\section*{Spreading of a finite acceptor dose when $D = KC^n$}

A thin buried sheet of acceptors with a concentration-dependent diffusivity spreads as a profile of fixed shape with a sharp edge. The problems below derive the diffusivity, the spreading law, the shape and the prefactors, and then apply them to a Zn spike in InP during regrowth.

\textbf{Conventions.} $C(x,t)$ is the acceptor concentration (number per volume), and $x$ is the distance from the centre of the spike. $Q=\int C\,dx$ is the full dose per area, counting both sides. The half-width $w$ runs from the centre to the edge where $C$ reaches zero. The temperature is constant, $K>0$ and $n>0$.

\subsection*{Problem 1: Where the power law comes from}

Substitutional acceptors $A_s^-$ are immobile. They exchange with mobile interstitials $A_i^{m+}$ through neutral group-III vacancies $V$:
\begin{equation}
A_i^{m+} + V \rightleftharpoons A_s^- + (m+1)\,h^+ .
\end{equation}
The reaction is in local equilibrium and the vacancy concentration is uniform. Interstitials and electrons are scarce enough that neutrality reads $p=C$ and that $C$ is the total acceptor concentration. Holes obey Boltzmann statistics and carry no net current. Find the effective diffusivity.

\textbf{Solution.} Mass action gives $C_i=\kappa\,C\,p^{m+1}=\kappa\,C^{m+2}$, with $\kappa$ constant. Zero hole current and the Einstein relation fix the built-in field:
\begin{equation}
E=\frac{k_BT}{q}\,\frac{1}{p}\frac{\partial p}{\partial x}
 =\frac{k_BT}{q}\,\frac{1}{C}\frac{\partial C}{\partial x}.
\label{eq:field}
\end{equation}
The interstitials, of diffusivity $D_i$ and charge $mq$, diffuse and drift:
\begin{equation}
J=-D_i\frac{\partial C_i}{\partial x}+\frac{mqD_i}{k_BT}\,C_iE
 =-D_i\kappa\,[(m+2)-m]\,C^{m+1}\frac{\partial C}{\partial x}.
\end{equation}
Hence $J=-KC^n\,\partial C/\partial x$ with
\begin{equation}
n=m+1,\qquad K=2D_i\kappa .
\end{equation}
The field removes $m$ of the $m+2$ parts of the diffusion flux, so the factor 2 is the same for every charge $m$. Singly charged interstitials give $n=2$. From here on, the power law is taken as the model at every $C$, down to $C=0$.

\subsection*{Problem 2: The spreading law from dimensions}

Conservation of acceptors now reads
\begin{equation}
\frac{\partial C}{\partial t}=\frac{\partial}{\partial x}\left(KC^n\frac{\partial C}{\partial x}\right).
\label{eq:pde}
\end{equation}
At $t=0$ the whole dose lies in a plane of zero thickness in an unbounded, otherwise undoped crystal. How do width and peak depend on $K$, $Q$ and $t$?

\textbf{Solution.} Treat number $N$, length $L$ and time $T$ as independent dimensions. Then $[K]=L^{3n+2}N^{-n}T^{-1}$ and $[Q]=NL^{-2}$. In a product $K^aQ^bt^c$ that is a length, cancelling $T$ requires $c=a$, cancelling $N$ requires $b=na$, and the power of $L$ requires $a(n+2)=1$. The data therefore supply one length,
\begin{equation}
\ell(t)=(KQ^nt)^{1/(n+2)},
\end{equation}
and the profile must have the form
\begin{equation}
C(x,t)=\frac{Q}{\ell}\,F(\eta),\qquad \eta=\frac{x}{\ell}.
\label{eq:form}
\end{equation}
Every width of the profile grows as $(KQ^nt)^{1/(n+2)}$. At fixed dose the peak falls as $t^{-1/(n+2)}$.

\subsection*{Problem 3: The shape and its edge}

Find the symmetric function $F$ and show that the profile ends at a finite distance.

\textbf{Solution.} Since $d\ell/dt=\ell/[(n+2)t]$, inserting \eqref{eq:form} into \eqref{eq:pde} and dividing by $Q/(\ell t)$ gives
\begin{equation}
-\frac{1}{n+2}\,(\eta F)'=(F^nF')'.
\end{equation}
Integrate once. By symmetry $F'(0)=0$, so the integration constant vanishes:
\begin{equation}
F^nF'=-\frac{\eta F}{n+2}.
\label{eq:first}
\end{equation}
Where $F>0$, divide by $F$ and integrate $F^{n-1}F'=-\eta/(n+2)$:
\begin{equation}
F^n=\frac{n}{2(n+2)}\,(\eta_0^2-\eta^2),\qquad |\eta|<\eta_0 .
\label{eq:shape}
\end{equation}
Outside this interval set $F=0$. At $\eta_0$ the concentration is continuous, and by \eqref{eq:first} the flux goes to zero with $F$. The two pieces therefore join without losing or creating acceptors. With $w=\eta_0\ell$ and peak $C_p$,
\begin{equation}
C(x,t)=C_p(t)\left(1-\frac{x^2}{w^2}\right)^{1/n},\qquad |x|<w(t).
\label{eq:profile}
\end{equation}
The edge is sharp because the diffusivity vanishes with $C$.

\subsection*{Problem 4: The prefactors from the dose}

Determine $w$ and $C_p$. Then replace the ideal plane by a starting profile of the form \eqref{eq:profile} with half-width $w_0$.

\textbf{Solution.} Integrating \eqref{eq:profile} with $s=x/w$ gives $Q=B_nC_pw$, where
\begin{equation}
B_n=\int_{-1}^{1}(1-s^2)^{1/n}ds
=\frac{\sqrt{\pi}\;\Gamma(1+1/n)}{\Gamma(3/2+1/n)} .
\end{equation}
At $\eta=0$, \eqref{eq:form} and \eqref{eq:shape} give $C_p^n=n\,w^2/[2(n+2)Kt]$. Eliminating $C_p$ yields
\begin{equation}
w=\left[\frac{2(n+2)}{n\,B_n^{\,n}}\,KQ^nt\right]^{1/(n+2)},\qquad
C_p=\frac{Q}{B_n\,w}.
\label{eq:law}
\end{equation}
As $t\to0$, $w\to0$ at fixed dose, which is the thin source of Problem 2. The peak scales as $Q^{2/(n+2)}(Kt)^{-1/(n+2)}$.

Equation \eqref{eq:pde} does not contain $t$ explicitly, so a solution shifted in time is again a solution. A starting half-width $w_0$ is a head start $t_0$, the time at which \eqref{eq:law} gives $w=w_0$. Because $w^{n+2}$ is linear in time,
\begin{equation}
w_{\rm start}^{\,n+2}(t)=w_0^{\,n+2}+w^{n+2}(t),
\label{eq:start}
\end{equation}
where $w(t)$ is the thin-source result.

\subsection*{Problem 5: A Zn spike in InP during regrowth}

A Zn spike of dose 10¹³ cm$^{-2}$ is buried in InP. An undoped spacer of 100 nm separates its centre from the active region. The cover on the other side is thicker than the spacer from the start, and regrowth holds the stack at 900 K for 1800 s. The model uses assumed singly charged interstitials, hence $n=2$, and an assumed diffusivity of 10⁻¹⁴ cm$^2$/s at an assumed reference concentration of 10¹⁸ cm$^{-3}$.

(a) Does the edge cross the spacer?
(b) How long a regrowth, and how large a dose, does the spacer allow?
(c) Does an as-grown half-width of 20 nm matter?
(d) Is the neutrality premise consistent with the result?

\textbf{Solution.} (a) For $n=2$, $B_2=\pi/2$ and \eqref{eq:law} becomes
\begin{equation}
w=\left(\frac{16\,KQ^2t}{\pi^2}\right)^{1/4},\qquad C_p=\frac{2Q}{\pi w},
\label{eq:ntwo}
\end{equation}
with $K=D_{\rm ref}/C_{\rm ref}^2$. At the end of regrowth the half-width is 73.5 nm and the peak is 8.66 × 10¹⁷ cm$^{-3}$. In this model the edge stays inside the spacer.

(b) Setting $w$ equal to the spacer thickness $d$ gives
\begin{equation}
t_{\max}=\frac{\pi^2d^4}{16KQ^2},\qquad
Q_{\max}=\frac{\pi d^2}{4\sqrt{Kt}} .
\end{equation}
The given dose may be held for 6170 s. For the given regrowth time, the dose may rise to 1.85 × 10¹³ cm$^{-2}$. Doubling the time widens the profile by the factor $2^{1/4}=$ 1.19, while doubling the dose widens it by $2^{1/2}=$ 1.41. The spacer is thus more sensitive to dose than to time.

The plot below shows one half of the symmetric thin-source profile after three hold times, with the dose fixed at 10¹³ cm$^{-2}$ and $K$ at its assumed value. The peak sinks as the sharp edge moves outward. At the end of regrowth the edge is still well inside the spacer, and after the longest hold shown it lies just short of the active region.

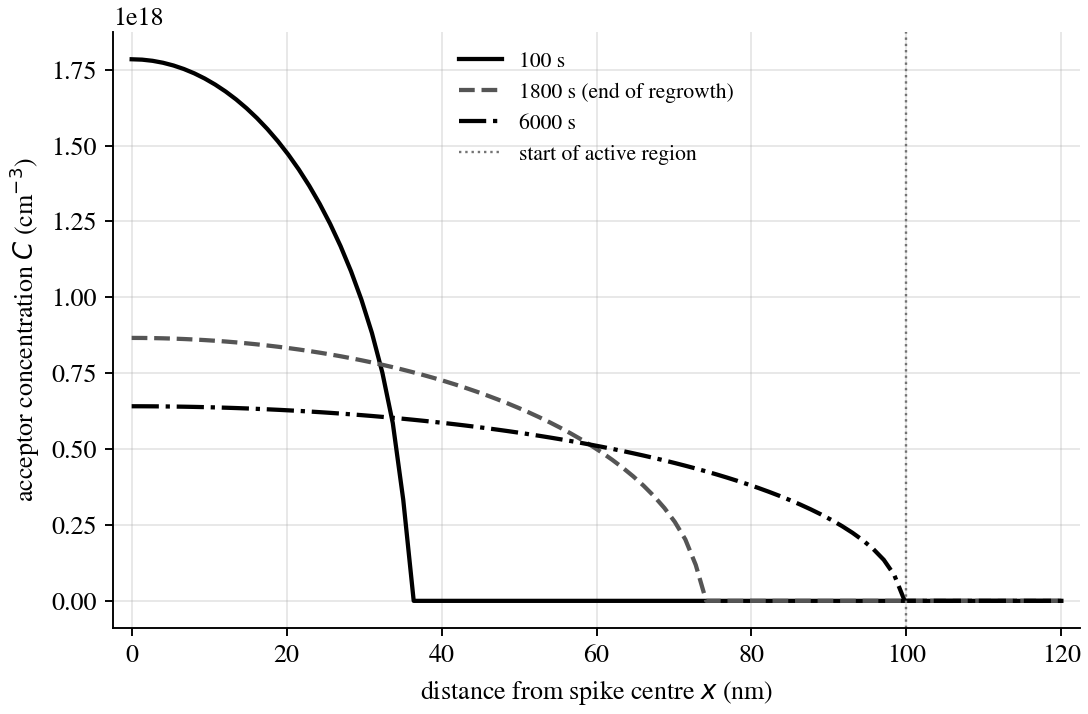

(c) Take the as-grown spike to have the shape \eqref{eq:profile}. Its half-width equals a head start of 9.9 s. By \eqref{eq:start} it raises the final half-width by 0.14\%, so the edge still stays inside the spacer.

(d) Gauss's law gives the net charge that the field \eqref{eq:field} requires. Inserting $p=C$ on the right-hand side gives a first estimate:
\begin{equation}
\frac{p-C}{C}\approx\frac{\varepsilon_r\varepsilon_0k_BT}{q^2C}\,\frac{\partial^2\ln C}{\partial x^2}
=-\frac{\lambda^2}{w^2}\,\frac{1+s^2}{(1-s^2)^{5/2}},\qquad
\lambda^2=\frac{\varepsilon_r\varepsilon_0k_BT}{q^2C_p},
\end{equation}
with $s=x/w$. Take the static dielectric constant $\varepsilon_r=$ 12.34 of zinc-blende InP at 300 K (compiled value, Rakita 2019), assumed to hold at the regrowth temperature as well. The estimated hole deficit at the centre is then 1.1\% of $C$. It reaches one tenth of $C$ at $|x|=$ 0.71 $w$ and diverges at the edge.

Neutrality is therefore consistent in the core of the profile. The edge position used in (a) to (c) rests on the premise of Problem 1 that the power law continues down to $C=0$.